\section*{Conductivity from Fermi-surface area: scaling and limits}

\subsection*{The area formula}

Take a spin-degenerate cubic metal in a weak, uniform, static electric field. Let $e>0$ be the elementary charge, $\mathbf v=\nabla_{\mathbf k}E/\hbar$ the band velocity, $f$ the Fermi function and $\tau(\mathbf k)$ the relaxation time. The linearised Boltzmann equation gives
\begin{equation}
\sigma_{ij}=\frac{e^2}{4\pi^3}\int d^3k\;\tau\,v_iv_j\left(-\frac{\partial f}{\partial E}\right).
\end{equation}
Here $1/(4\pi^3)$ is the density of states in $k$-space per unit volume, with both spins counted.

Split the volume element into energy shells, $d^3k=dS\,dE/(\hbar|\mathbf v|)$. As $T\to0$ the factor $-\partial f/\partial E$ selects the Fermi surface. Assume that the mean free path $\lambda=|\mathbf v|\tau$ is the same at every point. With the unit normal $\mathbf n=\mathbf v/|\mathbf v|$ the speed cancels:
\begin{equation}
\sigma_{ij}=\frac{e^2\lambda}{4\pi^3\hbar}\int dS\;n_in_j .
\end{equation}
Cubic symmetry makes the integral proportional to $\delta_{ij}$, and its trace is the total area $S_F$. Each diagonal element is therefore $S_F/3$, and
\begin{equation}
\sigma=\frac{e^2\lambda S_F}{12\pi^3\hbar}.
\end{equation}
$S_F$ sums all sheets in one reduced zone. Electron and hole sheets add with the same sign, because $n_in_j$ does not change when $\mathbf n$ is reversed.

\subsection*{What dimensional analysis fixes}

The quantity $e^2/\hbar$ is a conductance, $\lambda$ is a length and $S_F$ is an inverse length squared. Dimensions alone allow
\begin{equation}
\sigma=\frac{e^2}{\hbar}\sqrt{S_F}\;G\!\left(\lambda\sqrt{S_F}\right)
\end{equation}
with an unknown function $G$. The Boltzmann expression is linear in $\tau$, hence in $\lambda$, so $G(x)=Cx$. Dimensions leave $C$ free to depend on the shape of the surface; the derivation above shows that it is $1/(12\pi^3)$ for every cubic shape. Within these premises $\lambda$ has a single regime, $\sigma\propto\lambda$, and no crossover.

\subsection*{An Al-like model in numbers}

Consider an fcc metal with an assumed lattice constant $a$ of 0.4 nm, an assumed 3 free electrons per atom and an assumed $\lambda$ of 15 nm. These numbers define a model of an Al line's bulk metal. With four atoms per cubic cell and $Z$ electrons per atom,
\begin{equation}
k_F=\frac{(12\pi^2Z)^{1/3}}{a},\qquad S_F=4\pi k_F^2\propto Z^{2/3}a^{-2}.
\end{equation}
The model has $k_F$ = 17.7 nm$^{-1}$, $S_F$ = 3940 nm$^{-2}$ and, with the free-electron mass $m_e$, a Fermi energy $E_F=\hbar^2k_F^2/(2m_e)$ of 11.9 eV. Its resistivity is 25.9 $\Omega\,$nm. The product of resistivity and mean free path is 388 $\Omega\,$nm$^2$; it depends on the area but not on $\lambda$.

Thermal expansion changes the area through $a$. At fixed $Z$ and a linear expansion coefficient $\alpha_L$,
\begin{equation}
\frac{\Delta(\sigma/\lambda)}{\sigma/\lambda}=-2\alpha_L\Delta T+O\big((\alpha_L\Delta T)^2\big).
\end{equation}
For Al the compiled value is $\alpha_L$ = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). Holding it constant from 293 K to 393 K gives a decrease of 0.462 percent in $\sigma/\lambda$.

\subsection*{Several sheets, one sphere}

Let the lattice potential tend to zero. The Fermi surface is then a sphere cut by Bragg planes, and the reduced zone shows its pieces as separate sheets. Moving a piece by a reciprocal lattice vector leaves its area unchanged, so the sheets together have area $4\pi k_F^2$.

The eight $\{111\}$ planes lie at distance $\sqrt3\,\pi/a$ from the zone centre and the six $\{200\}$ planes at $2\pi/a$. Both distances are smaller than $k_F$. The next family, $\{220\}$, lies at $2\sqrt2\,\pi/a$, outside the sphere. A point that has crossed $N$ planes on the way from the centre belongs to zone $N+1$:
\begin{itemize}
\item along $[100]$ the sphere lies beyond one $\{200\}$ plane, in the second zone;
\item along $[110]$ it lies beyond two $\{111\}$ planes, in the third zone;
\item along $[210]$ it lies beyond one $\{200\}$ and two $\{111\}$ planes, in the fourth zone.
\end{itemize}
The corners of the first zone, at distance $\sqrt5\,\pi/a$, are inside the sphere. The first zone is thus full and contributes no area.

A plane at distance $d$ cuts off a cap with the fraction $(1-d/k_F)/2$ of the sphere's area. Write $\kappa=d/k_F$. The area-averaged number of crossed planes is
\begin{equation}
\bar N=4(1-\kappa_{111})+3(1-\kappa_{200}).
\end{equation}
Every point of the surface has crossed at least one plane, so the area fraction $\phi$ beyond the second zone obeys $\phi\le\bar N-1$. The model gives $\phi\le$ 0.266.

This bound shows what a sheet-dependent mean free path can do. Let the second-zone sheet keep $\lambda$ and give all higher sheets $r\lambda$. Each sheet has cubic symmetry, so the area formula applies to it separately:
\begin{equation}
\frac{\sigma(r)}{\sigma(1)}=1-\phi+\phi r .
\end{equation}
For small $r$ the limit is $1-\phi$, with leading correction $\phi r$. For large $r$ the result is $\phi r\,[1+(1-\phi)/(\phi r)]$. The two contributions are equal at $r_\times=(1-\phi)/\phi$. In the model, completely blocking the higher sheets leaves at least 0.734 of the conductivity, and $r_\times$ is at least 2.76.

\subsection*{Small gaps: area lost at Bragg planes}

Now let one Fourier component of the lattice potential have magnitude $U$, so that the gap on its Bragg plane is $2U$. Measure wavevectors in $k_F$ and energies in $E_F$, and put $u=U/E_F$. Let $q$ be the distance from the plane along its normal and $\varrho$ the distance from the normal axis. Mixing the two plane waves that are degenerate on the plane gives
\begin{equation}
\varepsilon_\pm=\kappa^2+q^2+\varrho^2\pm s,\qquad s=\sqrt{4\kappa^2q^2+u^2}.
\end{equation}
Set $\varepsilon_\pm=1$ and use the area element of a surface of revolution:
\begin{equation}
dS_\pm=2\pi\sqrt{\varrho^2+\left(\tfrac12\frac{d\varrho^2}{dq}\right)^2}\,dq
=2\pi\sqrt{1-\frac{\kappa^2u^2}{s^2}\mp\frac{u^2}{s}}\;dq .
\end{equation}
At $u=0$ the root is 1, as it must be for a sphere.

Each plane has the lower sheet on one side and the upper sheet on the other. Substitute $2\kappa|q|=ut$. The terms $\mp u^2/s$ cancel between the sheets at leading order, and the lost area in units of $k_F^2$ is
\begin{equation}
\frac{2\pi u}{\kappa}\int_0^\infty\left[1-\sqrt{1-\frac{\kappa^2}{1+t^2}}\right]dt
=\frac{2\pi u}{\kappa}\,g(\kappa^2).
\end{equation}
Putting $t=\tan\theta$ and integrating by parts gives
\begin{equation}
g(m)=\mathsf E(m)-(1-m)\,\mathsf K(m),
\end{equation}
where $\mathsf K$ and $\mathsf E$ are the complete elliptic integrals with parameter $m=\kappa^2$.

The slices $\pi\varrho^2$ of the two sheets change by opposite amounts, so the electron number fixes $E_F$ to first order in $u$. Where strips of two planes cross, both widths scale with the potential and the affected area is of second order. The planes therefore add:
\begin{equation}
\frac{\Delta\sigma}{\sigma}=-\sum_{\text{planes}}\frac{u\,g(\kappa^2)}{2\kappa}
\qquad(\lambda\text{ fixed},\ u\to0\text{ at fixed }\kappa).
\end{equation}
The loss per plane tends to $\pi\kappa u/8$ for $\kappa\to0$ and to $u/2$ for $\kappa\to1$, with $u\to0$ taken first in both cases.

For assumed magnitudes $U_{111}$ = 0.2 eV and $U_{200}$ = 0.4 eV, the eight $\{111\}$ planes remove 4.44 percent of the area and the six $\{200\}$ planes 8.07 percent. To first order the model's resistivity rises from 25.9 to 29.1 $\Omega\,$nm at the same $\lambda$.

\subsection*{Large gaps: a sheet disappears}

Consider one pair of opposite planes in the same two-wave model, at fixed $E_F$. The bottom of the upper band is at $\varepsilon_+=\kappa^2+u$. Its sheet exists for $u<u_c$ with
\begin{equation}
u_c=1-\kappa^2,\qquad U_c=E_F-\frac{\hbar^2d^2}{2m_e}.
\end{equation}
This is the crossover from two sheets to one. Just below it, put $\delta=u_c-u$ and expand $s$ for small $q$:
\begin{equation}
\varrho^2+q^2\left(1+\frac{2\kappa^2}{u}\right)=\delta .
\end{equation}
The pocket is an oblate spheroid. With $u\to u_c$ in the bracket, its squared eccentricity is $\eta^2=2\kappa^2/(1+\kappa^2)$, and its area in units of $k_F^2$ is
\begin{equation}
S_+=2\pi\delta\left[1+\frac{1-\kappa^2}{1+\kappa^2}\,\frac{\operatorname{artanh}\eta}{\eta}\right]+O(\delta^2).
\end{equation}
The pocket's share of the conductivity vanishes linearly in $\delta$. For $u>u_c$ it is zero. In the model, $U_c$ is 4.89 eV for a $\{111\}$ pair and 2.54 eV for a $\{200\}$ pair; both exceed the assumed potentials.

\subsection*{Low and high temperature}

At finite temperature the area is averaged over energy. Take the free-electron sphere, $S(E)=S_FE/E_F$, keep $\lambda$ independent of energy and temperature, and fix the electron density. With the chemical potential $\mu$, $t_T=k_BT/E_F$ and $z=e^{\mu/k_BT}$,
\begin{equation}
\frac{\sigma(T)}{\sigma(0)}=\int_0^\infty\frac{E}{E_F}\left(-\frac{\partial f}{\partial E}\right)dE=t_T\ln(1+z).
\end{equation}

\textbf{Low temperature.} The logarithm tends to $\mu/k_BT$, so the ratio is $\mu/E_F$. The Sommerfeld expansion at fixed density gives
\begin{equation}
\frac{\sigma(T)}{\sigma(0)}=1-\frac{\pi^2}{12}t_T^2+O(t_T^4).
\end{equation}

\textbf{High temperature.} Fixed density requires $y=z-z^2/2^{3/2}+\dots$ with $y=4/(3\sqrt\pi\,t_T^{3/2})$. Inverting this series and inserting it in $\ln(1+z)=z-z^2/2+\dots$ yields
\begin{equation}
\frac{\sigma(T)}{\sigma(0)}=\frac{4}{3\sqrt{\pi t_T}}\left[1-\frac{2-\sqrt2}{4}\,y+O(y^2)\right].
\end{equation}
The leading forms, 1 and $4/(3\sqrt{\pi t_T})$, meet at $t_T=16/(9\pi)$. For the model this is 7.84 × 10⁴ K. Between 293 K and 393 K thermal averaging lowers $\sigma/\lambda$ by a fraction 2.94 × 10⁻⁶, less than a thousandth of the change from expansion.

The plot below shows the full ratio $\sigma(T)/\sigma(0)=t_T\ln(1+z)$ against $t_T$, at fixed electron density and fixed $\lambda$, together with the two leading forms. The full curve passes smoothly from one form to the other and stays below both, with the bend around their meeting point at $t_T$ = 0.566.

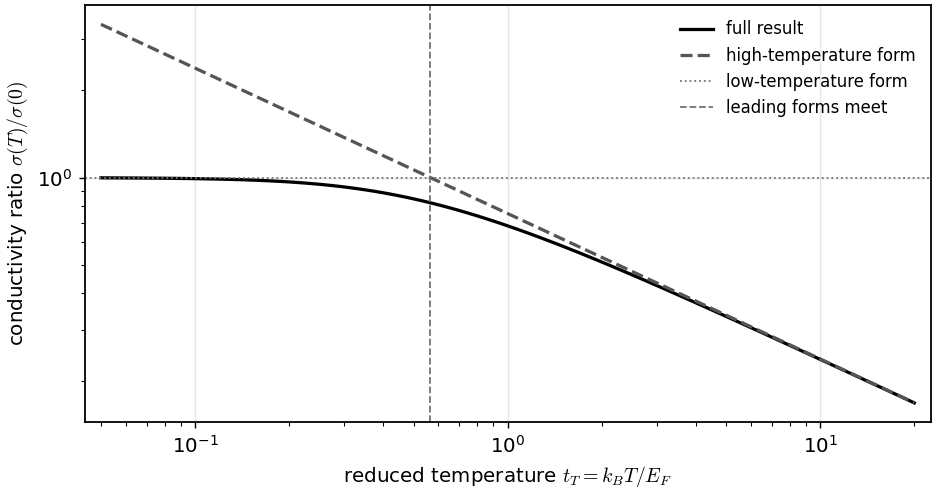

\subsection*{Summary of regimes}

\begin{center}
\begin{tabular}{llll}
Parameter & Small & Large & Crossover in the model\\
\hline
$\lambda$ & $\sigma\propto\lambda$ & $\sigma\propto\lambda$ & none\\
$a$ (fixed $Z$, $U=0$) & $\sigma\propto a^{-2}$ & $\sigma\propto a^{-2}$ & none\\
$r$ & $1-\phi+\phi r$ & $\phi r$ & $r_\times\ge$ 2.76\\
$U_{200}$ (one pair) & loss $\propto U$ & upper sheet absent & 2.54 eV\\
$T$ & $1-\pi^2t_T^2/12$ & $\propto T^{-1/2}$ & 7.84 × 10⁴ K\\
\end{tabular}
\end{center}

All entries below the first row hold at fixed $\lambda$ (for $r$, at fixed $\lambda$ on the second-zone sheet).